# Ligand height and footprint from TiCl₄ uptake in silica mesopores

## Data and model

A saturating TiCl₄ dose is given to one flat silica film and to four silicas with long cylindrical mesopores, the narrowest 4 nm wide. The titanium uptake $\Gamma$ is the number of Ti atoms bound per area of bare silica. The following water pulse replaces chlorine and leaves the titanium in place, so $\Gamma$ is also the growth per cycle of this first cycle. All readings below were made for this exercise and are rounded as data are.

| Sample | Pore diameter (nm) | $\Gamma$ (Ti per nm²) |
|---|---|---|
| 0 (flat) | – | 2.58 |
| 1 | 4 | 2.20 |
| 2 | 5 | 2.31 |
| 3 | 6 | 2.33 |
| 4 | 10 | 2.47 |

The stated standard errors are:

- Each uptake has an independent error $\sigma$ = 0.03 nm⁻².
- The porous samples share a relative error $\eta$ of 2% in their uptakes, which comes from the calibration of their surface areas. The flat film doesn't have this error.
- All pore radii share a relative error $\varepsilon$ of 3%. Radii and areas are determined independently.
- The number of chlorine atoms kept per titanium atom is $\nu$ = 2.40 ± 0.05, the same on all samples.

The model has four premises. All surface chlorine is bound to titanium. Uptake stops when the chlorine ligands are close-packed. Each ligand then occupies the same area $a$, its share of the gaps included, whatever the curvature. This area is measured on a surface at height $d$ above the silica, along the normal towards the gas.

**Find** $d$ and $a$ with their standard errors, and the resulting curvature factors for a pore, a wire and a sphere with the radius of sample 1.

## (a) Uptake as a function of radius [4 marks]

Let $A$ be the silica area and $A_d$ the area of the packing surface. The packing surface holds $A_d/a$ ligands, which belong to $A_d/(\nu a)$ titanium atoms. Hence

$$\Gamma=\frac{1}{\nu a}\,\frac{A_d}{A}.$$

The packing surface is concentric with the silica surface. Its radius is $R+d$ outside a sphere or wire and $R-d$ inside a pore, where $d<R$. With end faces left out of the model,

$$\frac{A_d}{A}=\begin{cases}\dfrac{4\pi(R+d)^2}{4\pi R^2}=\left(1+\dfrac dR\right)^2 & \text{sphere}\\[2ex]\dfrac{2\pi(R+d)L}{2\pi RL}=1+\dfrac dR & \text{wire}\\[2ex]\dfrac{2\pi(R-d)L}{2\pi RL}=1-\dfrac dR & \text{pore.}\end{cases}$$

On a plane the ratio is 1. With $\kappa=1/R$, and $\kappa=0$ for the flat film, all five samples obey

$$\Gamma=\Gamma_p(1-d\kappa)=\Gamma_p+m\kappa,\qquad \Gamma_p=\frac1{\nu a},\qquad m=-\Gamma_p d .$$

The data should therefore lie on a straight line in $\kappa$. Its intercept gives the footprint, and the ratio of slope to intercept gives the height.

## (b) First estimate from two samples [2 marks]

The flat film and sample 1 alone give

$$d=R_1\left(1-\frac{\Gamma_1}{\Gamma_0}\right),\qquad \sigma_d=\frac{R_1\sigma}{\Gamma_0}\sqrt{1+\left(\frac{\Gamma_1}{\Gamma_0}\right)^2},$$

where $\sigma_d$ follows from the two partial derivatives and contains the independent errors alone. The result is $d$ = 0.295 ± 0.031 nm.

## (c) Fit to all samples [5 marks]

The independent errors are equal, so the sum $\sum_i(\Gamma_i-\Gamma_p-m\kappa_i)^2$ is minimised with equal weights. Let bars denote means over the $n=5$ samples, and let $S=\sum_i(\kappa_i-\bar\kappa)^2$. Setting the derivatives with respect to $\Gamma_p$ and $m$ to zero gives

$$m=\frac1S\sum_i(\kappa_i-\bar\kappa)\Gamma_i,\qquad \Gamma_p=\bar\Gamma-m\bar\kappa,\qquad d=-\frac{m}{\Gamma_p}.$$

The intermediate values are $\bar\kappa$ = 0.2867 nm⁻¹ and $S$ = 0.1502 nm⁻². They lead to

- $m$ = −0.758 nm⁻¹,
- $\Gamma_p$ = 2.595 nm⁻²,
- $d$ = 0.292 nm,
- $a=1/(\nu\Gamma_p)$ = 0.161 nm².

| Sample | $\kappa$ (nm⁻¹) | Fitted $\Gamma$ (nm⁻²) | Data minus fit (nm⁻²) |
|---|---|---|---|
| 0 | 0 | 2.595 | -0.015 |
| 1 | 0.500 | 2.216 | -0.016 |
| 2 | 0.400 | 2.292 | 0.018 |
| 3 | 0.333 | 2.343 | -0.013 |
| 4 | 0.200 | 2.444 | 0.026 |

The sum of squared residuals divided by $\sigma^2$ is 1.86. For a correct straight line with independent errors $\sigma$ its expected value is $n-2=3$. The sum lies below that value, so the scatter gives no reason to reject the line.

Does the uptake fall linearly with curvature, as the model requires? The plot shows the five measured uptakes against $\kappa$ with the fitted line, and two parallel lines one independent error $\sigma$ = 0.03 nm⁻² above and below it. All five points lie between the outer lines, and they show no systematic bend away from the fit.

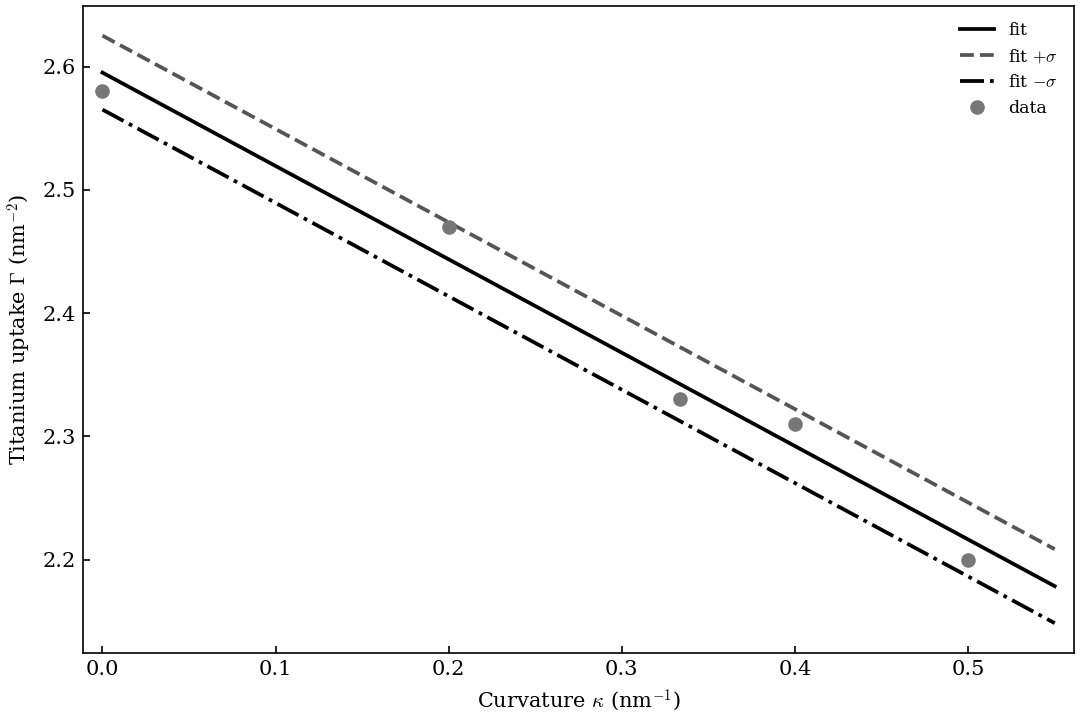

## (d) Independent uptake errors [5 marks]

Errors are carried through to first order. Small changes $\delta\Gamma_i$ of the data change the fit by

$$\delta m=\sum_i\frac{\kappa_i-\bar\kappa}{S}\,\delta\Gamma_i,\qquad \delta\Gamma_p=\sum_i\left[\frac1n-\frac{\bar\kappa(\kappa_i-\bar\kappa)}{S}\right]\delta\Gamma_i .$$

Differentiating $d=-m/\Gamma_p$ gives $\delta d=-(\delta m+d\,\delta\Gamma_p)/\Gamma_p$. Inserting the two sums yields $\delta d=\sum_i w_i\,\delta\Gamma_i$ with

$$w_i=-\frac1{\Gamma_p}\left[(1-d\bar\kappa)\frac{\kappa_i-\bar\kappa}{S}+\frac dn\right].$$

The variance is $\sigma^2\sum_iw_i^2$. The cross terms vanish because $\sum_i(\kappa_i-\bar\kappa)=0$, which leaves

$$\sigma_d=\frac{\sigma}{\Gamma_p}\sqrt{\frac{(1-d\bar\kappa)^2}{S}+\frac{d^2}{n}} .$$

This gives 0.027 nm, less than the error of the two-sample estimate. This formula includes the correlation between slope and intercept. The intercept itself has the error

$$\sigma_{\Gamma_p}=\sigma\sqrt V,\qquad V=\frac1n+\frac{\bar\kappa^2}{S},$$

which is 0.026 nm⁻².

## (e) Shared errors [5 marks]

**Areas.** If all five uptakes are multiplied by one factor, $m$ and $\Gamma_p$ are multiplied by it too, and $d$ stays the same. To first order this means $\sum_iw_i\Gamma_i=0$. Here the factor $1+\eta$ acts on the porous samples alone, so

$$\delta d=\eta\sum_{i\ge1}w_i\Gamma_i=-\eta\,w_0\Gamma_0,\qquad w_0=\frac1{\Gamma_p}\left[(1-d\bar\kappa)\frac{\bar\kappa}{S}-\frac dn\right].$$

The magnitude is 0.034 nm, which exceeds the contribution of the independent errors. The sign shows the direction: porous uptakes that are reported too high make the ligand height come out too small.

The intercept shifts as well. The coefficient of $\delta\Gamma_0$ in $\delta\Gamma_p$ is $V$, and multiplying all data by $1+\eta$ would change $\Gamma_p$ by $\eta\Gamma_p$. Subtracting the part of the flat film leaves

$$\frac{\delta\Gamma_p}{\Gamma_p}=\eta\left(1-\frac{V\Gamma_0}{\Gamma_p}\right).$$

**Radii.** Multiplying all radii by $1+\varepsilon$ divides every $\kappa_i$ by $1+\varepsilon$, and the flat film stays at $\kappa=0$. The fitted line keeps its intercept, while its slope is multiplied by $1+\varepsilon$. Hence $d$ is multiplied by $1+\varepsilon$ and $a$ is unchanged. The contribution to the error of $d$ is $\varepsilon d$ = 0.009 nm.

## (f) Parameters with their errors [3 marks]

The three contributions to the error of $d$ are independent and add in quadrature:

$$\sigma_{d,\text{tot}}=\sqrt{\sigma_d^2+(\eta w_0\Gamma_0)^2+(\varepsilon d)^2}.$$

For the footprint, $a=1/(\nu\Gamma_p)$ gives

$$\frac{\sigma_a}{a}=\sqrt{\left(\frac{\sigma_\nu}{\nu}\right)^2+\left(\frac{\sigma_{\Gamma_p}}{\Gamma_p}\right)^2+\eta^2\left(1-\frac{V\Gamma_0}{\Gamma_p}\right)^2}.$$

The results are

- **$d$ = 0.292 ± 0.044 nm**,
- **$a$ = 0.161 ± 0.004 nm²**.

The largest term in the error of $a$ is that of the chlorine-to-titanium ratio. This ratio doesn't enter $d$ at all.

If uptake were instead set by a fixed number of reactive sites per silica area, $\Gamma$ would not depend on $R$, and the fit would have $d=0$ apart from errors. The inferred height lies 6.6 of its total standard errors above zero.

## (g) Curvature factors [3 marks]

For the radius $R_1$ = 2.0 nm of sample 1, the inferred $d$ gives the following uptakes relative to a plane. The wire and the sphere are hypothetical bodies with the same $\nu$, $a$ and $d$, and their radius is taken as free of error.

| Surface | Factor | Value | Standard error |
|---|---|---|---|
| Pore | $1-d/R_1$ | 0.854 | 0.022 |
| Wire | $1+d/R_1$ | 1.146 | 0.022 |
| Sphere | $(1+d/R_1)^2$ | 1.313 | 0.051 |

The wire error is $\sigma_{d,\text{tot}}/R_1$. Differentiating the square gives $2(1+d/R_1)\,\sigma_{d,\text{tot}}/R_1$ for the sphere. For the pore, $R_1$ carries the same relative error $\varepsilon$ as $d$, so this error cancels in $d/R_1$. The pore error is therefore $\sqrt{\sigma_d^2+(\eta w_0\Gamma_0)^2}\,/R_1$.